Dear colleague,

Fixed negative charge at a bonded interface between two identical n-type crystals raises a barrier for electrons, and a bias V lowers that barrier on the side from which the electrons come. The law is φ₁(V) = φ₀(1 − V/(4φ₀))², where φ₀ is the barrier at zero bias. The six problems below build it piece by piece and then apply it to your germanium pair.

CONVENTIONS AND PREMISES

The interface is the plane x = 0, with crystal 1 at x < 0 and crystal 2 at x > 0. Both have the permittivity ε and the density N of fully ionized donors. The elementary charge is q > 0. The interface carries the charge −Q per unit area, with Q > 0, and Q does not change with bias.

Next to the interface, crystal 1 is depleted over a width w₁ and crystal 2 over a width w₂. In these layers the charge density is qN, with no electrons or holes; beyond them the crystals are neutral and free of field. There is no band offset and no dipole layer at the interface.

The bias V ≥ 0 is the electrostatic potential of neutral crystal 2 minus that of neutral crystal 1. Electrons have the energy −qψ in a potential ψ, so the bias drives them from crystal 1 to crystal 2, and crystal 1 is the forward side. The barrier φ₁ is the band bending in volts: qφ₁ is the height of the conduction band edge at the interface above the same edge in neutral crystal 1. The barrier φ₂ is defined likewise from crystal 2.

PROBLEM 1. ONE DEPLETED LAYER

Find the field and the barrier in crystal 2 for a given width w₂.

Solution. Gauss's law in the layer reads dE/dx = qN/ε, and the field vanishes at x = w₂. Hence

E(x) = −(qN/ε)(w₂ − x), for 0 < x < w₂.

The potential rises from the interface to the neutral crystal by

φ₂ = −∫₀^w₂ E dx = (qN/ε) ∫₀^w₂ (w₂ − x) dx = qNw₂²/(2ε).

Since the electron energy is −qψ, this rise in potential is a barrier for electrons coming from crystal 2. Reflection in the plane x = 0 gives the other side:

φ₁ = qNw₁²/(2ε).

A barrier is therefore proportional to the square of its depletion width.

PROBLEM 2. WHAT THE FIXED CHARGE FIXES

Relate the two widths to Q, and find the barrier at zero bias.

Solution. The field vanishes in both neutral crystals, so by Gauss's law the total charge between them is zero:

qN(w₁ + w₂) = Q.

Q is fixed, and so is the total width. Call it 2w₀, with w₀ = Q/(2qN). A bias can shift depletion width from one crystal to the other, but it cannot change the sum.

At V = 0 the neutral crystals are at the same potential. Then φ₁ = φ₂, and Problem 1 gives w₁ = w₂ = w₀. The common barrier is

φ₀ = qNw₀²/(2ε) = Q²/(8εqN).

PROBLEM 3. HOW THE BIAS DIVIDES THE WIDTH

Find w₁ and w₂ at a bias V.

Solution. Going from neutral crystal 1 to the interface, the potential falls by φ₁; going on into neutral crystal 2, it rises by φ₂. Therefore

V = φ₂ − φ₁ = (qN/(2ε))(w₂² − w₁²).

Factor the difference of squares and insert w₁ + w₂ = 2w₀:

V = (qNw₀/ε)(w₂ − w₁).

From Problem 2, qNw₀/ε = 2φ₀/w₀, so

w₂ − w₁ = w₀V/(2φ₀).

Together with the fixed sum this yields

w₁ = w₀(1 − V/(4φ₀)),
w₂ = w₀(1 + V/(4φ₀)).

The quadratic terms have cancelled, and the widths are linear in V. A width cannot be negative, so the solution holds for 0 ≤ V ≤ 4φ₀.

PROBLEM 4. THE BARRIER LAW

Find both barriers as functions of V, the initial slope of the forward barrier, and the bias at which it vanishes.

Solution. Put the widths of Problem 3 into the squares of Problem 1 and divide by φ₀ = qNw₀²/(2ε):

φ₁(V) = φ₀(1 − V/(4φ₀))²,
φ₂(V) = φ₀(1 + V/(4φ₀))².

Their difference is V, as it must be. Expanding the first square gives the lowering of the forward barrier:

φ₀ − φ₁ = V/2 − V²/(16φ₀).

The slope dφ₁/dV at V = 0 is −1/2. To first order, half of the bias lowers the forward barrier and the other half raises the reverse barrier. The negative quadratic term then makes the lowering smaller than V/2.

At V = 4φ₀ the forward barrier is zero. There w₁ = 0 and w₂ = 2w₀: all the donor charge that balances the interface lies in crystal 2, whose barrier has grown to 4φ₀.

PROBLEM 5. AN ELECTRICAL CHECK ON THE FIXED CHARGE

Find the differential capacitance per unit area that belongs to the moving depletion edges.

Solution. When V rises by dV, the width w₂ grows by dw₂ and w₁ shrinks by the same amount. Electrons of charge −qN dw₂ per unit area leave crystal 2 through its contact, and an equal charge enters crystal 1. The capacitance is

C = qN dw₂/dV = qNw₀/(4φ₀) = ε/(2w₀).

The last step uses φ₀ = qNw₀²/(2ε). V has dropped out: the capacitance stays constant while the barrier changes. If you measure this capacitance and it varies with V between 0 and 4φ₀, at least one of the premises is violated. A charge Q that changes with bias is one candidate.

PROBLEM 6. THE GERMANIUM PAIR

An n-type germanium pair at 300 K has the zero-bias barrier φ₀ = 0.1 V. Take the static dielectric constant 16.2 (compiled value, Ioffe Institute, 300 K) and an assumed donor density N = 10¹⁶ cm⁻³. Find the widths, the interface charge, the capacitance and the barriers under bias. Then find where the premise of empty depletion layers fails on the forward side.

Solution. Problem 2, solved for the width, gives

w₀ = √(2εφ₀/(qN)) = 134 nm.

The interface charge corresponds to

Q/q = 2Nw₀ = 2.68 × 10¹¹ elementary charges per cm².

The capacitance is C = ε/(2w₀) = 5.36 × 10⁻⁴ F/m². These three values depend on the assumed N. The barriers at a given V do not, because φ₀ alone enters their law.

For the last question, let the electrons on the forward side be nondegenerate and in Boltzmann equilibrium with neutral crystal 1. Where the potential lies below that of the neutral crystal by u, their density is N exp(−qu/(kT)). In the layer u is largest at the interface, where it equals φ₁. The smallest electron density in the layer is thus n₁ = N exp(−qφ₁/(kT)), and a depleted layer requires n₁ to be much smaller than N.

The law and this estimate give:

V = 0: φ₁ = φ₂ = 100 mV, w₁ = w₂ = 134 nm, n₁/N = 0.0209

V = 0.1 V: φ₁ = 56.2 mV, φ₂ = 156 mV, w₁ = 100 nm, w₂ = 167 nm, n₁/N = 0.114

V = 0.2 V: φ₁ = 25 mV, φ₂ = 225 mV, w₁ = 66.9 nm, w₂ = 201 nm, n₁/N = 0.380

In each row φ₂ − φ₁ equals V, and the widths add up to 2w₀.

The thermal voltage is kT/q = 25.9 mV. Setting φ₁ = kT/q in the barrier law gives

V = 4φ₀(1 − √(kT/(qφ₀))) = 0.197 V.

At this bias the estimated electron density is at least N/e throughout the forward layer, which contradicts the premise that the layer is empty. The bias of 0.2 V already lies beyond this point, so its row is an extrapolation of the depletion model.

The same holds for the end point. The depletion law makes the forward barrier vanish at

V = 4φ₀ = 0.400 V,

with φ₂ = 0.400 V and w₂ = 268 nm. For your pair, this voltage is the intercept of the depletion law. To find it from barriers measured at smaller bias, plot √φ₁ against V. The law makes this a straight line,

√φ₁ = √φ₀ − V/(4√φ₀),

which meets the voltage axis at 4φ₀. Use for the line those points at which φ₁ is well above kT/q.

The barriers φ₁ and φ₂ given by the depletion law are plotted against the bias V for your pair, with φ₀ = 0.1 V and T = 300 K held fixed. The forward barrier falls ever more slowly towards zero at 4φ₀, while the reverse barrier rises ever more steeply. Beyond V = 0.197 V, where φ₁ has dropped to kT/q, both curves are an extrapolation.

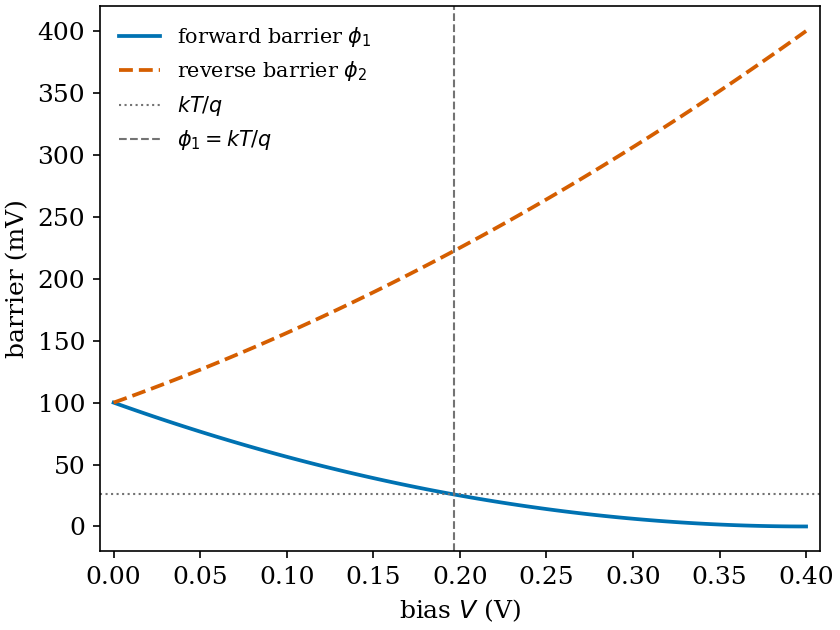

